Dear colleague,

Here is a model for the uptake of diethylzinc by your polyamide membrane from a closed reactor. In this model, if binding is fast and the charge of gas is too small to convert the whole membrane, the charge limits the depth that can be converted, and the approach to that depth changes from square-root growth to exponential saturation. I derive this law below, take each dimensionless parameter to both of its limits, and then put in numbers for a model membrane.

\paragraph{Premises.}
The reactor holds a well-mixed ideal gas in a volume $V$ at a uniform temperature $T$. At time $t=0$ it is charged to a precursor partial pressure $p_0$ and closed. The membrane is the sole sink of precursor, and any by-product has no effect on transport. The membrane is a slab of thickness $2L$ that does not swell. Its two faces have a total area $A$, its edges are ignored, and $x$ is the depth below a face.

Initially the polymer contains no precursor and has $N$ reactive sites per unit volume, each able to bind one molecule irreversibly. Free molecules, of number density $c$, diffuse with a constant coefficient $D$. At the surface they are in equilibrium with the gas through a linear solubility $S$, so that $c(0,t)=Sp(t)$. With $n$ the density of vacant sites and $\kappa$ the rate constant for binding,
\begin{equation}
\partial_t c=D\,\partial_x^2c-\kappa cn,\qquad
\partial_t n=-\kappa cn,\qquad
\frac{V}{k_BT}\frac{dp}{dt}=AD\,\partial_xc\big|_{x=0},
\label{eq:model}
\end{equation}
and no flux crosses the midplane $x=L$. I define the converted depth as $X=\int_0^L(1-n/N)\,dx$.

\paragraph{Dimensional analysis.}
The number of bound molecules, $ANX$, cannot exceed the charge $p_0V/k_BT$. Hence $X$ cannot exceed
\begin{equation}
X_m=\frac{p_0V}{k_BTAN}.
\label{eq:Xm}
\end{equation}
Written for $c$, $n$ and $P=p/p_0$, the problem contains seven quantities: $t$, $D$, $\kappa$, $L$, $N$, $Sp_0$ and $X_m$. They involve three dimensions, namely length, time and number of molecules. By Buckingham's theorem $u=X/X_m$ is a function of four groups, which I choose as
\begin{equation}
\tau=\frac{t}{t_*},\qquad
\lambda=\frac{X_m}{L},\qquad
\epsilon=\frac{Sp_0}{N},\qquad
\delta=\frac{\ell}{X_m},
\label{eq:groups}
\end{equation}
with the time and length scales
\begin{equation}
t_*=\frac{NX_m^2}{DSp_0}=\frac{X_m^2}{\epsilon D},\qquad
\ell=\sqrt{\frac{D}{\kappa N}} .
\end{equation}
Here $\lambda$ is the number of molecules in the charge per site in the membrane, and $\epsilon$ compares the initial density of dissolved molecules at the surface with the density of sites. The length $\ell$ is the distance a molecule diffuses in fresh polymer during its mean lifetime $1/\kappa N$.

\paragraph{The sharp front.}
For instantaneous binding, $\delta\to0$, free molecules and vacant sites cannot coexist. The polymer is then fully converted for $x<X$ and untouched beyond, and the flux arriving at the front advances it according to $N\,dX/dt=-D\,\partial_xc$. Put $\xi=x/X_m$ and $\theta=c/Sp_0$, and let a dot denote $d/d\tau$. While $X<L$,
\begin{equation}
\begin{gathered}
\epsilon\,\partial_\tau\theta=\partial_\xi^2\theta,\qquad
\theta(0,\tau)=P,\qquad \theta(u,\tau)=0,\\
\dot u=-\partial_\xi\theta\big|_{\xi=u},\qquad
\dot P=\partial_\xi\theta\big|_{\xi=0}.
\end{gathered}
\label{eq:front}
\end{equation}
Integrating the diffusion equation across the layer and then over time gives the balance of gaseous, bound and dissolved molecules,
\begin{equation}
P+u+\epsilon\int_0^u\theta\,d\xi=1 .
\label{eq:balance}
\end{equation}
For $\epsilon\to0$ at fixed $\tau$ the profile is linear, $\theta=P(1-\xi/u)$, and the balance reduces to $P=1-u$. The front therefore obeys $\dot u=(1-u)/u$. Separating variables with $u(0)=0$ gives the central result,
\begin{equation}
-u-\ln(1-u)=\tau=\frac{DSp_0\,t}{NX_m^2}.
\label{eq:law}
\end{equation}
Its premises, besides those of the model, are $\delta\to0$, $\epsilon\to0$ and $X<L$. In terms of the pressure it reads $Pe^{-P}=z$ with $z=e^{-1-\tau}$, so that $u=1+W_0(-z)$, where $W_0$ is the principal branch of the Lambert function.

\paragraph{Short and long times.}
For small $\tau$, set $s=\sqrt{2\tau}$ and expand Eq.~(\ref{eq:law}) as $u^2/2+u^3/3+u^4/4+\dots=s^2/2$. Inserting $u=s+a_2s^2+a_3s^3$ and comparing powers gives $a_2+1/3=0$ and $a_3+a_2^2/2+a_2+1/4=0$. Thus
\begin{equation}
u=s-\frac{s^2}{3}+\frac{s^3}{36}+O(s^4),
\end{equation}
or, with the dimensions restored,
\begin{equation}
X=\sqrt{\frac{2DSp_0t}{N}}-\frac23\,\frac{DSk_BTA}{V}\,t+\dots
\label{eq:early}
\end{equation}
The first term is the growth at constant pressure. The second is the leading effect of depletion; it is proportional to $A/V$ and independent of $p_0$ and $N$.

For large $\tau$, $z$ is small, and iteration of $P=ze^P$ gives
\begin{equation}
1-u=P=z+z^2+\tfrac32z^3+O(z^4),\qquad z=e^{-1-\tau}.
\label{eq:late}
\end{equation}
The remaining gas now drains through a layer of nearly fixed thickness $X_m$, with time constant $t_*$.

Both leading forms, $\sqrt{2\tau}$ and $1-z$, lie above the true $u$, because $\tau>u^2/2$ and $P>z$. I place the crossover where they intersect, at $\tau_c=0.256$. There $u=0.556$, and each form is too high by 29 percent. Half of the charge has been used at $\tau=\ln2-1/2=0.193$.

The scaled time $\tau$ runs along the horizontal axis of the figure, which compares the depth $u$ from Eq.~(\ref{eq:law}) with its two leading forms, for $\delta\to0$, $\epsilon\to0$ and $X<L$. The depth starts out along $\sqrt{2\tau}$, falls below it as the gas is depleted, and joins $1-e^{-1-\tau}$ on its way to the limit $u=1$. The lower of the two forms is always the better approximation, and its error is largest at $\tau_c$.

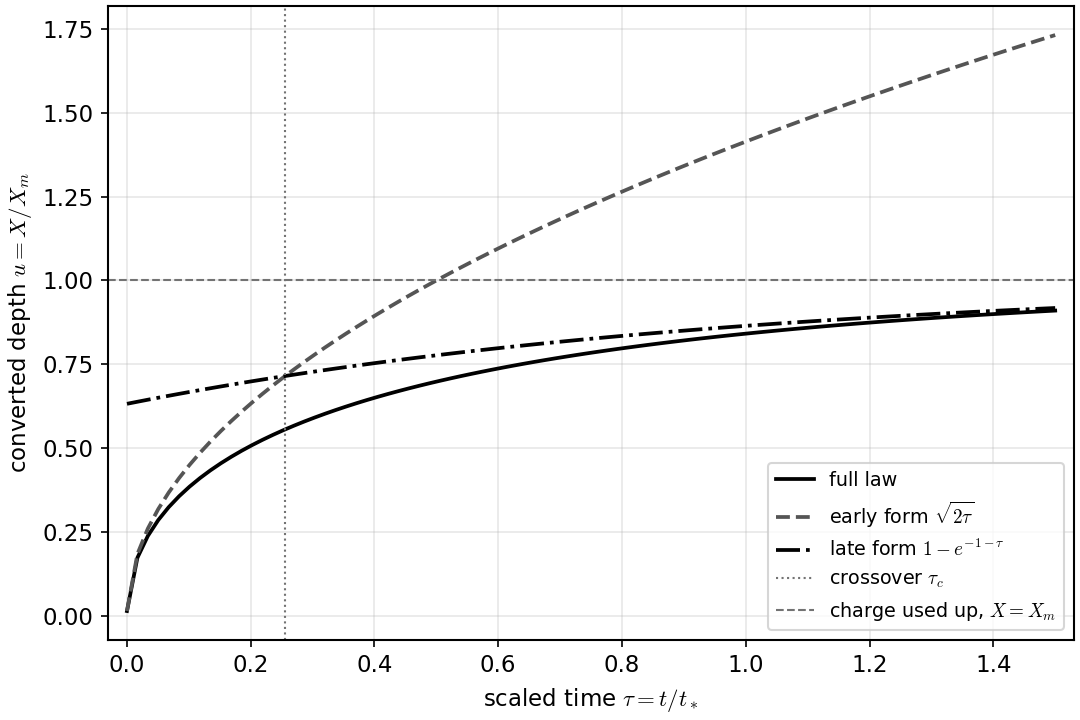

Your controls enter the time scale as
\begin{equation}
t_*=\frac{p_0V^2}{DSN\,(k_BTA)^2}.
\label{eq:tstar}
\end{equation}
Raising $p_0$ at fixed volume therefore lengthens the time needed to use up the charge, whereas compressing a fixed dose $p_0V$ into a smaller volume shortens it as $1/p_0$. At a fixed exposure time, a small area, a large volume or a high pressure gives $X\propto p_0^{1/2}$, independent of $V/A$. The opposite limits give $X\propto p_0V/A$, independent of $D$ and $S$. The crossover $\tau=\tau_c$ lies at the area
\begin{equation}
A_c=\frac{V}{k_BT}\sqrt{\frac{\tau_c\,p_0}{DSN\,t}} .
\label{eq:Ac}
\end{equation}

\paragraph{Small and large doses.}
For $\lambda<1$ the two fronts stop short of the midplane. The thickness then drops out of Eq.~(\ref{eq:law}), with no correction in $\lambda$, and the final converted fraction of the membrane is $\lambda$. For $\lambda>1$ the fronts meet when $u=1/\lambda$, leaving a pressure $p_0(1-1/\lambda)$. The meeting time $t_L$ follows from Eq.~(\ref{eq:law}):
\begin{equation}
\frac{t_L}{t_0}=-2\lambda-2\lambda^2\ln\!\left(1-\frac1\lambda\right),\qquad
t_0=\frac{NL^2}{2DSp_0},
\label{eq:tL}
\end{equation}
where $t_0$ is the meeting time at constant pressure. Expanding in $1/\lambda$ for a large dose, and in $\eta=\lambda-1$ for a barely sufficient one, gives
\begin{equation}
\frac{t_L}{t_0}=
\begin{cases}
1+\dfrac{2}{3\lambda}+\dfrac{1}{2\lambda^2}+O(\lambda^{-3}), & \lambda\gg1,\\[2ex]
2\ln\dfrac1\eta-2+4\eta\ln\dfrac1\eta+O(\eta^2\ln\eta), & 0<\eta\ll1 .
\end{cases}
\end{equation}
The boundary between partial and complete conversion is thus $\lambda=1$, and $t_L/t_0$ diverges logarithmically as it is approached from above.

\paragraph{Small and large solubility.}
Keep the front sharp and let $\epsilon$ be small but finite. Write $\theta=P(1-\xi/u)+\epsilon\theta_1$, where $\theta_1$ vanishes at both ends of the layer. In the time derivative of the linear profile we may use the lowest-order rates $\dot u=-\dot P=P/u$, so Eq.~(\ref{eq:front}) gives
\begin{equation}
\partial_\xi^2\theta_1=-\frac Pu+\left(\frac{P}{u^2}+\frac{P^2}{u^3}\right)\xi .
\end{equation}
Two integrations yield
\begin{equation}
\theta_1=-\frac{P\,\xi(\xi-u)}{2u}+\left(\frac{P}{u^2}+\frac{P^2}{u^3}\right)\frac{\xi(\xi^2-u^2)}{6},
\end{equation}
whose slope at the front is $P^2/3u-P/6$. To first order in $\epsilon$, the front condition and the balance (\ref{eq:balance}) become
\begin{equation}
\dot u=\frac Pu\left[1+\epsilon\left(\frac u6-\frac P3\right)\right],\qquad
P=(1-u)\left(1-\frac{\epsilon u}{2}\right).
\end{equation}
When $P$ is eliminated, the terms in $\epsilon u$ cancel and leave $\dot u=(1-\epsilon/3)(1-u)/u$. Therefore
\begin{equation}
-u-\ln(1-u)=\left(1-\frac\epsilon3\right)\tau+O(\epsilon^2).
\label{eq:eps}
\end{equation}
To this order the dissolved molecules leave the shape of the depth curve unchanged and lengthen its time scale by the fraction $\epsilon/3$.

The two ends of the curve can be solved for any $\epsilon$. At early times $P\to1$, and the diffusion equation has the similarity solution $\theta=1-\mathrm{erf}(x/2\sqrt{Dt})/\mathrm{erf}\,\mu$. The front condition fixes the constant $\mu$:
\begin{equation}
X=2\mu\sqrt{Dt},\qquad \sqrt\pi\,\mu\,e^{\mu^2}\mathrm{erf}\,\mu=\epsilon .
\label{eq:mu}
\end{equation}
At late times, for $\lambda<1$, the front is close to $u=1$ and the problem becomes linear. Its slowest mode is $\theta\propto\sin[q(1-\xi)]\,e^{-t/t_r}$. The diffusion equation and the condition on $\dot P$ require
\begin{equation}
t_r=\frac{X_m^2}{Dq^2},\qquad q\tan q=\epsilon,\qquad 0<q<\frac\pi2 .
\label{eq:q}
\end{equation}
By Eq.~(\ref{eq:balance}), $1-u$ decays with the same time constant, and the final depth is $X_m$ whatever the solubility.

For small $\epsilon$ the two conditions expand as $m+m^2/3+m^3/15+\dots=\epsilon$, with $m=2\mu^2$, and $q^2+q^4/3+2q^6/15+\dots=\epsilon$. Inverting the series gives
\begin{equation}
\frac{2\mu^2}{\epsilon}=1-\frac\epsilon3+\frac{7\epsilon^2}{45}+\dots,\qquad
\frac{t_*}{t_r}=1-\frac\epsilon3+\frac{4\epsilon^2}{45}+\dots
\end{equation}
Both agree with Eq.~(\ref{eq:eps}). Their second-order terms differ, so a single rescaling of time does not extend to that order.

For large $\epsilon$, take the logarithm of the condition on $\mu$ with $\mathrm{erf}\,\mu\to1$, and expand $\tan q$ about its pole, which gives $q\simeq(\pi/2)(1-1/\epsilon)$. With $\Lambda=\ln(\epsilon/\sqrt\pi)$,
\begin{equation}
\mu^2\simeq\Lambda-\tfrac12\ln\Lambda,\qquad
t_r\simeq\frac{4X_m^2}{\pi^2D}\left(1+\frac2\epsilon\right).
\end{equation}
In the late mode the ratio of dissolved to gaseous molecules is $\epsilon\int_0^1\theta\,d\xi/P=1/\cos q-1$, which grows without bound with $\epsilon$. The unreacted precursor then sits in the polymer, and $S$ drops out of the leading term of $t_r$. The two limiting time constants, $X_m^2/\epsilon D$ and $4X_m^2/\pi^2D$, cross at $\epsilon=\pi^2/4$.

\paragraph{Fast and slow binding.}
Now let $\delta$ be finite, with $\epsilon\to0$ and $L-X\gg\ell$, so that the polymer is a half-space. Define the local exposure $\psi=\kappa\int_0^tc\,dt'$, for which $n=Ne^{-\psi}$. Integrating the first of Eqs.~(\ref{eq:model}) over time and dropping $c/N$, which is of order $\epsilon$, gives
\begin{equation}
\ell^2\partial_x^2\psi=1-e^{-\psi}.
\end{equation}
One integration over depth shows that $X=-\ell^2\partial_x\psi|_{x=0}$. Multiplying by $\partial_x\psi$ before integrating gives $\ell^2(\partial_x\psi)^2=2(\psi-1+e^{-\psi})$. The surface value $\psi_0$ grows at the rate $\kappa Sp$, so
\begin{equation}
u=\delta\sqrt{2(\psi_0-1+e^{-\psi_0})},\qquad \delta^2\dot\psi_0=1-u .
\label{eq:psi}
\end{equation}
The first relation implies $\delta^2d\psi_0=u\,du+\delta^2e^{-\psi_0}d\psi_0$. Dividing by $1-u$ and integrating, we find
\begin{equation}
\tau=-u-\ln(1-u)+\delta^2\int_0^{\psi_0}\frac{e^{-y}\,dy}{1-u(y)},
\end{equation}
where $u(y)$ is the first of Eqs.~(\ref{eq:psi}) with $y$ in place of $\psi_0$.

For $\delta\to0$ at fixed $u$ between 0 and 1, the upper limit becomes large. The factor $e^{-y}$ confines the integral to $y$ of order one, where $u(y)$ is of order $\delta$, so the integral tends to 1. This recovers Eq.~(\ref{eq:law}), with a leading correction that is a delay,
\begin{equation}
t_d=\delta^2t_*=\frac{1}{\kappa Sp_0}.
\label{eq:delay}
\end{equation}
For $\delta\gg1$, the bound $u<1$ keeps $\psi_0$ small, and $u=\delta\psi_0(1-\psi_0/6+\dots)$. Then
\begin{equation}
\dot u=\frac{1-u}{\delta}\left[1-\frac{u}{3\delta}+O(\delta^{-2})\right].
\end{equation}
To leading order $u=1-e^{-\tau/\delta}$, with no square-root stage, and the bound precursor has the profile $e^{-x/\ell}$ in place of a front. The time constant $\delta t_*$ of this regime crosses $t_*$ at $\delta=1$.

\paragraph{Numbers for a large membrane.}
Take a reactor with $V=0.02$~m$^3$ at $T=350$~K, charged with diethylzinc to $p_0=500$~Pa, and a membrane with $A=2$~m$^2$ and $L=2$~$\mu$m. For the polymer I assume the round values $N=2$~nm$^{-3}$, $D=0.01$~$\mu$m$^2$\,s$^{-1}$, $S=0.1$~nm$^{-3}$\,kPa$^{-1}$ and $\kappa=100$~nm$^3$\,s$^{-1}$. The results that follow belong to this model and are not properties of a particular polyamide.

The scales are $X_m=517$~nm, $t_*=1071$~s and $\ell=7.07$~nm. The groups are $\lambda=0.259$, $\epsilon=0.025$ and $\delta=0.0137$, each below its crossover value. Half of the charge is used after 207~s, and the crossover to saturation comes at 274~s. Equation~(\ref{eq:law}) gives the following depths and pressures; $X_0$ is the constant-pressure depth, the first term of Eq.~(\ref{eq:early}).

\begin{center}
\begin{tabular}{rrrrr}
\hline
$t$ (s) & $\tau$ & $X$ (nm) & $X_0$ (nm) & $p$ (Pa)\\
\hline
60 & 0.0560 & 154 & 173 & 351\\
300 & 0.280 & 297 & 387 & 213\\
1200 & 1.12 & 446 & 775 & 68.8\\
3600 & 3.36 & 511 & 1342 & 6.46\\
\hline
\end{tabular}
\end{center}

By Eq.~(\ref{eq:eps}), dissolved precursor lengthens the time to reach a given depth by 0.83 percent. By Eq.~(\ref{eq:delay}), the finite binding rate adds a delay of 0.20~s. For an exposure of 1200~s, Eq.~(\ref{eq:Ac}) puts the crossover area at 0.955~m$^2$.

A test piece of the same membrane with $A=0.02$~m$^2$, given the same charge, has $\lambda=25.9$. By Eq.~(\ref{eq:tL}) it is converted throughout after 8212~s, against $t_0=8000$~s at constant pressure. The large membrane stops at 25.9 percent conversion, however long you wait. To convert it throughout with one charge in this reactor, $p_0$ must exceed 1.93~kPa.

\paragraph{What to measure.}
In terms of the precursor partial pressure, Eqs.~(\ref{eq:law}) and (\ref{eq:tstar}) read
\begin{equation}
\frac{p}{p_0}-1-\ln\frac{p}{p_0}=\frac{DSN\,(k_BTA)^2}{p_0V^2}\;t .
\end{equation}
Under the premises of Eq.~(\ref{eq:law}), a plot of the left side against time is a straight line through the origin, and its slope quadruples when you double the area. The slope gives you the product $DSN$. For $\lambda<1$ the final depth gives $N$ through Eq.~(\ref{eq:Xm}), and the two measurements together give the permeability $DS$.

With best regards.